# The critical point of the Bose–Fermi Kondo model and its local exponent

**Conventions.** Set $\hbar=k_B=1$. A spin $\mathbf S$ of size 1/2 couples to conduction electrons and to three identical boson baths, $a=x,y,z$:

$$H=\sum_{k\sigma}\xi_k c^\dagger_{k\sigma}c_{k\sigma}+\sum_{pa}\omega_p b^\dagger_{pa}b_{pa}+J_K\,\mathbf S\cdot\psi^\dagger\mathbf t\,\psi+\mathbf S\cdot\boldsymbol\phi,\qquad \phi^a=\sum_p\lambda_p\,(b_{pa}+b^\dagger_{pa}).$$

The matrices $t^a=\sigma^a/2$ act on the spinor $\psi$, the conduction orbital at the site of the spin. Its density of states per spin is a constant $\rho$ for $|\xi|<\Lambda$, the band is half filled, and $J=\rho J_K>0$. The dimensionless boson coupling $g$ is defined by the spectrum

$$\sum_p\lambda_p^2\,\delta(\omega-\omega_p)=g^2\Lambda^\epsilon\,\omega^{1-\epsilon},\qquad 0<\omega<\Lambda,\qquad 0<\epsilon<1. \tag{1}$$

The cutoff is lowered as $\Lambda=\Lambda_0e^{-l}$, so growing $l$ means falling energy, and a subscript 0 marks a starting value. The expansion in $\epsilon$ counts $J$ and $g^2$ as being of order $\epsilon$. The local susceptibility in imaginary time is $\chi(\tau)=\langle S^z(\tau)S^z(0)\rangle$ for $0<\tau<1/T$.

## 1. At the term $-g^2$: why it appears in both flow equations

**Problem.** Eliminate the bosons with $\Lambda e^{-dl}<\omega_p<\Lambda$ to second order in $\lambda_p$, treating the remaining modes as static. What replaces $\mathbf S$?

**Solution.** By (1), the shell carries for each component the weight

$$w=\sum_{\rm shell}\frac{\lambda_p^2}{\omega_p^2}=g^2\,dl .$$

Perturbation theory, normalised with $\mathbf S^2=3/4$, turns a spin state $|m\rangle$ with an empty shell into

$$|\tilde m\rangle=\Big(1-\frac38w\Big)|m\rangle-\sum_{\rm shell}\sum_a\frac{\lambda_p}{\omega_p}\,S^ab^\dagger_{pa}|m\rangle .$$

The energy shift is proportional to $\mathbf S^2$ and is the same for both spin states. Between dressed states, $S^z$ acts as $(1-\tfrac34w)S^z+w\sum_aS^aS^zS^a$. Different Pauli matrices anticommute, so $\sum_aS^aS^zS^a=-S^z/4$. By isotropy,

$$\mathbf S\;\to\;(1-w)\,\mathbf S. \tag{2}$$

Both $J$ and the remaining $\lambda_p$ multiply $\mathbf S$, so both shrink by this factor. In (1), $g^2\Lambda^\epsilon$ then shrinks by $(1-w)^2$ while $\Lambda$ falls by $e^{-dl}$. The bosons therefore contribute $-g^2$ to $d\ln J/dl$ and $\epsilon/2-g^2$ to $d\ln g/dl$.

## 2. At the terms $J^2$ and $J^2/2$: two different processes

**Problem.** Eliminate the electron states within $\Lambda\,dl$ of the band edges and assemble the flow equations.

**Solution.** A slow electron can scatter twice through an empty state at the upper edge. It can also scatter through a filled state at the lower edge, with the electron vertices in the opposite order and a fermionic minus sign. Each shell holds $\rho\Lambda\,dl$ states per spin and costs the energy $\Lambda$, so second-order perturbation theory adds

$$-J_K^2\rho\,dl\sum_{aa'}S^aS^{a'}\,\psi^\dagger[t^a,t^{a'}]\,\psi=+J_K^2\rho\,dl\;\mathbf S\cdot\psi^\dagger\mathbf t\,\psi .$$

The sign changes because the commutators of $\mathbf t$ and of $\mathbf S$ each supply a factor $i$. This process gives $dJ=J^2dl$.

The exchange also creates electron–hole pairs, which dress the spin as the bosons did. Their spin sum is $\operatorname{tr}(t^at^{a'})=\delta_{aa'}/2$. One partner lies in either of the two shells and the other anywhere in the opposite half of the band, so their weight is

$$w_c=\frac{J^2}{2}\,2\Lambda\,dl\int_0^\Lambda\frac{d\xi}{(\Lambda+\xi)^2}=\frac{J^2}{2}\,dl .$$

By (2), the spin shrinks in total by $1-\gamma\,dl$, with $\gamma=g^2+J^2/2$. In $dJ/dl$ the pairs give $-J^3/2$, which is of order $\epsilon^3$ and is dropped. The result is

$$\frac{dJ}{dl}=J\,(J-g^2),\qquad \frac{dg}{dl}=g\Big(\frac\epsilon2-g^2-\frac{J^2}{2}\Big). \tag{3}$$

The term $J^2/2$ is of order $\epsilon^2$, as is a term $g^4$, which this calculation omits. Equations (3) thus determine fixed points and exponents to leading order in $\epsilon$.

## 3. At $1/\nu=\epsilon/2$: which fixed point, which eigenvalue

**Problem.** Find the fixed points of (3) with $g\neq0$ and $J\ge0$, and their stability.

**Solution.** With $u=g^2$ the equations read

$$\frac{dJ}{dl}=J(J-u),\qquad\frac{du}{dl}=u\,(\epsilon-2u-J^2).$$

One fixed point, called L, has $J=0$ and $u=\epsilon/2$. Its eigenvalues are $-\epsilon/2$ and $-\epsilon$. It is stable and describes a phase in which the spin decouples from the electrons.

The other, called C, has $J^*=u^*$ and $2J^*+J^{*2}=\epsilon$, so $J^*=\sqrt{1+\epsilon}-1$. Linearising in $(J,u)$ gives the matrix and eigenvalues

$$M=J^*\begin{pmatrix}1&-1\\-2J^*&-2\end{pmatrix},\qquad \mu_\pm=\frac{J^*}{2}\Big(-1\pm\sqrt{9+8J^*}\Big).$$

One eigenvalue is positive, so one parameter must be tuned to reach C. A small deviation $\delta_0$ along the unstable direction grows as $e^{\mu_+l}$. It reaches order one at an energy proportional to $|\delta_0|^\nu$, which defines $\nu=1/\mu_+$. Expansion in $\epsilon$ gives

$$J^*=g^{*2}=\frac\epsilon2+O(\epsilon^2),\qquad \frac1\nu=\frac\epsilon2+O(\epsilon^2),\qquad \mu_-=-\epsilon+O(\epsilon^2). \tag{4}$$

## 4. At "Kondo destruction": where the boundary lies

**Problem.** Keep the leading order, $du/dl=u(\epsilon-2u)$, and identify a runaway of $J$ with Kondo screening. Find the critical starting value $J_c$ and the crossover scale near it.

**Solution.** Let $Z(l)=\exp(-\int_0^lu\,dl')$ be the surviving fraction of the spin. The equation for $u$ gives $u=u_0e^{\epsilon l}Z^2$, so $d(Z^{-2})/dl=2u_0e^{\epsilon l}$ and

$$Z=\big[1+r\,(e^{\epsilon l}-1)\big]^{-1/2},\qquad r=\frac{2u_0}{\epsilon}.$$

The equation for $J$ becomes $d(Z/J)/dl=-Z$, whence

$$\frac{Z(l)}{J(l)}=\frac1{J_0}-\int_0^lZ\,dl' .$$

The coupling runs away if the right side reaches zero. Without bosons $Z=1$, and this happens for every $J_0>0$, at the energy $\Lambda_0e^{-1/J_0}$. With bosons $Z$ decays exponentially and the integral converges. The substitution $v=e^{-\epsilon l/2}$ gives, for $0<r<1$,

$$\frac1{J_c}=\int_0^\infty Z\,dl=\frac2\epsilon\int_0^1\frac{dv}{\sqrt{r+(1-r)v^2}}=\frac2\epsilon\,\frac{\operatorname{artanh}\sqrt{1-r}}{\sqrt{1-r}} .$$

For $J_0>J_c$ the spin is screened. For $J_0<J_c$ the ratio $Z/J$ tends to a positive constant, so $J$ vanishes with $Z$ and the flow ends at L. This is Kondo destruction.

At $r=1$, $u$ stays at $\epsilon/2$ and $J_c=\epsilon/2$. The variable $\delta=1-\epsilon/(2J)$ then obeys $d\delta/dl=(\epsilon/2)\,\delta$ without linearisation. Define the crossover scale $T^*$ as the cutoff at which $|\delta|=1/2$, where $J$ is $2J_c$ or $2J_c/3$ and still of order $\epsilon$. For $|\delta_0|<1/2$,

$$T^*=\Lambda_0\,|2\delta_0|^{2/\epsilon}. \tag{5}$$

## 5. At "to all orders": what the Ward identity equates

**Problem.** Show that $\chi(\tau)\propto\tau^{-\epsilon}$ at $T=0$ at every fixed point with $g^*\ne0$. Assume that the flow closes on $J$ and $g$, all other couplings being irrelevant.

**Solution.** Add a slowly varying source $-\mathbf h(\tau)\cdot\mathbf S$ to the imaginary-time action. The bath is Gaussian and couples linearly, so its slow part $\boldsymbol\phi_<$ and the source meet the spin in the single combination $(\boldsymbol\phi_<-\mathbf h)\cdot\mathbf S$. Eliminating fast modes preserves this combination at every order in $J$ and $g$. The field vertex and the boson vertex therefore acquire the same factor $1-\gamma(J,g)\,dl$. This is the Ward identity.

The elimination also generates terms $(\boldsymbol\phi_<-\mathbf h)^2$. They are local on the time scale $1/\Lambda$ and cannot alter the non-analytic power in (1). The Laplace transform of (1) gives the free bath correlator $g^2\Lambda^\epsilon\,\Gamma(2-\epsilon)\,\tau^{\epsilon-2}$ for $\Lambda\tau\gg1$, so $\boldsymbol\phi$ has scaling dimension $1-\epsilon/2$. The term $\int d\tau\,\boldsymbol\phi^2$ then has the eigenvalue $\epsilon-1<0$, in agreement with the premise.

Hence, to all orders,

$$\frac{dg}{dl}=g\Big[\frac\epsilon2-\gamma(J,g)\Big],\qquad \frac{d\ln(h/\Lambda)}{dl}=1-\gamma(J,g). \tag{6}$$

A fixed point with $g^*\neq0$ must have $\gamma^*=\epsilon/2$, wherever higher orders move $J^*$ and $g^*$. The function $\chi$ is a second derivative with respect to the source, so it takes two vertex factors. At long times,

$$\chi(\tau;\Lambda_0)=e^{-\epsilon l}\,\chi(\tau;\Lambda_0e^{-l}). \tag{7}$$

At $T=0$ the dimensionless $\chi$ is a function of $\Lambda_0\tau$, and (7) is solved by

$$\chi(\tau)=A\,(\Lambda_0\tau)^{-\epsilon},\qquad\Lambda_0\tau\gg1, \tag{8}$$

with a constant $A$. The factor $Z^2$ of Problem 4, taken at $l=\ln\Lambda_0\tau$, tends to $(\Lambda_0\tau)^{-\epsilon}/r$ and shows the same power.

The argument has three further consequences. It holds at L as well as at C, so the exponent in (8) does not distinguish the two. It fixes the value of $\gamma$ but not its derivatives, so it leaves $\nu$ to the expansion (4). Finally, by (6), a static Zeeman field on the spin is relevant at both points, with the eigenvalue $1-\epsilon/2$.

## 6. At "$\omega/T$ scaling": the form and the function

**Problem.** Derive the scaling form of $\chi(\omega,T)$ at such a fixed point. Then find the scaling function under the additional premise that the correlator is conformally covariant.

**Solution.** At $T>0$, $\chi$ depends on $\Lambda_0\tau$ and $T\tau$, and (7) requires $\chi=(T/\Lambda_0)^\epsilon\,\Phi(T\tau)$. Matching to (8) gives $\Phi(x)\to Ax^{-\epsilon}$ at small $x$, and the cyclic property of the thermal trace gives $\Phi(1-x)=\Phi(x)$. At the Matsubara frequencies $\omega_n=2\pi nT$,

$$\chi(i\omega_n)=\int_0^{1/T}d\tau\,e^{i\omega_n\tau}\chi(\tau)=\Lambda_0^{-\epsilon}\,T^{\epsilon-1}\int_0^1dx\,e^{2\pi inx}\,\Phi(x).$$

The integral converges because $\epsilon<1$. Times within $1/\Lambda_0$ of the endpoints, where (7) does not apply, contribute of order $1/\Lambda_0$, since $\chi(\tau)\le1/4$. At fixed $n$ this is a relative correction of order $(T/\Lambda_0)^{1-\epsilon}$. The frequency enters through $n=\omega_n/2\pi T$, so the continuation $i\omega_n\to\omega+i0$ gives

$$\chi(\omega,T)=\Lambda_0^{-\epsilon}\,T^{\epsilon-1}\,F(\omega/T),\qquad |\omega|,\,T\ll\Lambda_0. \tag{9}$$

Scale invariance leaves $\Phi$ undetermined. Under the conformal premise, the map $\tau\to\tan\pi T\tau$ applied to (8) gives $\Phi(x)=A\,(\pi/\sin\pi x)^\epsilon$. For $n\ge0$, Euler's beta integral and the reflection formula yield

$$\int_0^1dx\,e^{2\pi inx}\Big(\frac{\pi}{\sin\pi x}\Big)^\epsilon=N_\epsilon\,\frac{\Gamma(\epsilon/2+n)}{\Gamma(1-\epsilon/2+n)},\qquad N_\epsilon=2(2\pi)^{\epsilon-1}\,\Gamma(1-\epsilon)\sin\frac{\pi\epsilon}{2}.$$

With $y=\omega/T$ and $n\to-iy/2\pi$,

$$F(y)=A\,N_\epsilon\,\frac{\Gamma(\epsilon/2-iy/2\pi)}{\Gamma(1-\epsilon/2-iy/2\pi)},$$

which is analytic in the upper half plane. For $y\gg1$, Stirling's formula gives $\operatorname{Im}F\to\pi A\,y^{\epsilon-1}/\Gamma(\epsilon)$, and $T$ cancels from (9).

Define a spin relaxation time by $\chi(\omega,T)=\chi(0,T)\,(1+i\omega\tau_s+\dots)$. The logarithmic derivative of the reflection formula gives $F'(0)/F(0)=(i/2)\cot(\pi\epsilon/2)$. With $\hbar$ and $k_B$ restored,

$$\frac1{\tau_s}=\frac{2k_BT}{\hbar}\tan\frac{\pi\epsilon}{2}. \tag{10}$$

Both $A$ and $\Lambda_0$ have dropped out of this rate.

## 7. At "field-tuned Kondo breakdown": a model for YbRh$_2$Si$_2$

**Problem.** Represent one Yb moment by the spin $\mathbf S$, and the magnetic fluctuations of its neighbours by a fixed isotropic bath (1) with $g_0^2=\epsilon/2$. Assume that a field $B$ tunes the exchange as

$$J_0(B)=\frac\epsilon2\,\Big[1+\kappa\,\frac{B-B_c}{B_c}\Big].$$

Assume also that the spin feels no net Zeeman field, which by Problem 5 would be a second relevant perturbation. The assumed parameters are $\epsilon$ = 0.4, $\Lambda_0$ = 20 K, $B_c$ = 0.1 T and $\kappa$ = 0.25. All results belong to this model and are not properties of the compound.

Find $T^*(B)$ from the flow of Problem 4, and the field range in which $T^*$ lies below $T_1$ = 0.1 K. At $B_c$, find the growth of the static susceptibility on cooling from $T_2$ = 1 K to $T_1$, and the relaxation rate at $T_1$.

**Solution.** The bath has $r=1$, so $J_c$ = 0.20 is reached at $B=B_c$, and $\nu=2/\epsilon$ = 5.0. With $b=(B-B_c)/B_c$, the starting deviation is $\delta_0=\kappa b/(1+\kappa b)$. Equation (5) gives:

| $B$ (T) | $J_0$ | $\delta_0$ | $T^*$ (K) | Flow below $T^*$ |
|---|---|---|---|---|
| 0.05 | 0.175 | −0.143 | 0.0381 | towards L |
| 0.15 | 0.225 | 0.111 | 0.0108 | towards Kondo screening |
| 0.2 | 0.250 | 0.200 | 0.205 | towards Kondo screening |

As $B$ falls to $B_c$, the scale for the onset of screening vanishes as $(B-B_c)^\nu$. This is the Kondo breakdown of the model.

The condition $T^*<T$ means $|\delta_0|<d$, with $d=\tfrac12(T/\Lambda_0)^{\epsilon/2}$. Solving for the field gives the edges

$$B_\pm=B_c\Big[1\pm\frac{d}{\kappa\,(1\mp d)}\Big].$$

At $T_1$, the point C thus governs the range from 0.0409 T to 0.184 T. As $T\to0$, the width of this range closes as $T^{1/\nu}$.

The plot below shows $T^*(B)$ from (5) for $\epsilon$ = 0.4, $\Lambda_0$ = 20 K, $B_c$ = 0.1 T and $\kappa$ = 0.25, with the line $T=T_1$ crossing it at $B_-$ and $B_+$. The point C governs the region above the curve, while below it the flow runs towards L for $B<B_c$ and towards Kondo screening for $B>B_c$. Because $\nu$ = 5.0 is large, the curve is very flat near $B_c$, and the critical range narrows only slowly on cooling.

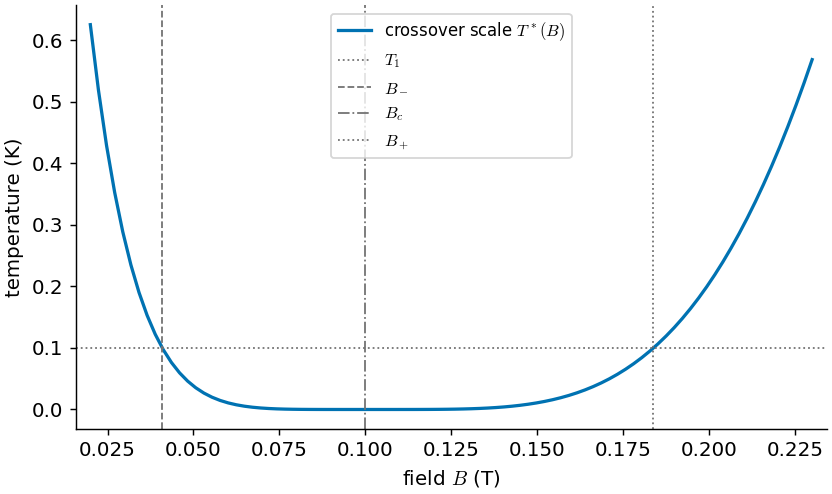

At $B_c$ the model sits at C, and (9) applies. Without the conformal premise, it gives $\chi(0,T_1)/\chi(0,T_2)=(T_1/T_2)^{\epsilon-1}$ = 3.98, and it makes $T^{1-\epsilon}\chi(\omega,T)$ a single function of $\omega/T$ for both temperatures. With the conformal premise, (10) gives $\hbar/\tau_s$ = 1.45 $k_BT$, which at $T_1$ is a relaxation rate of 1.90 × 10¹⁰ s$^{-1}$.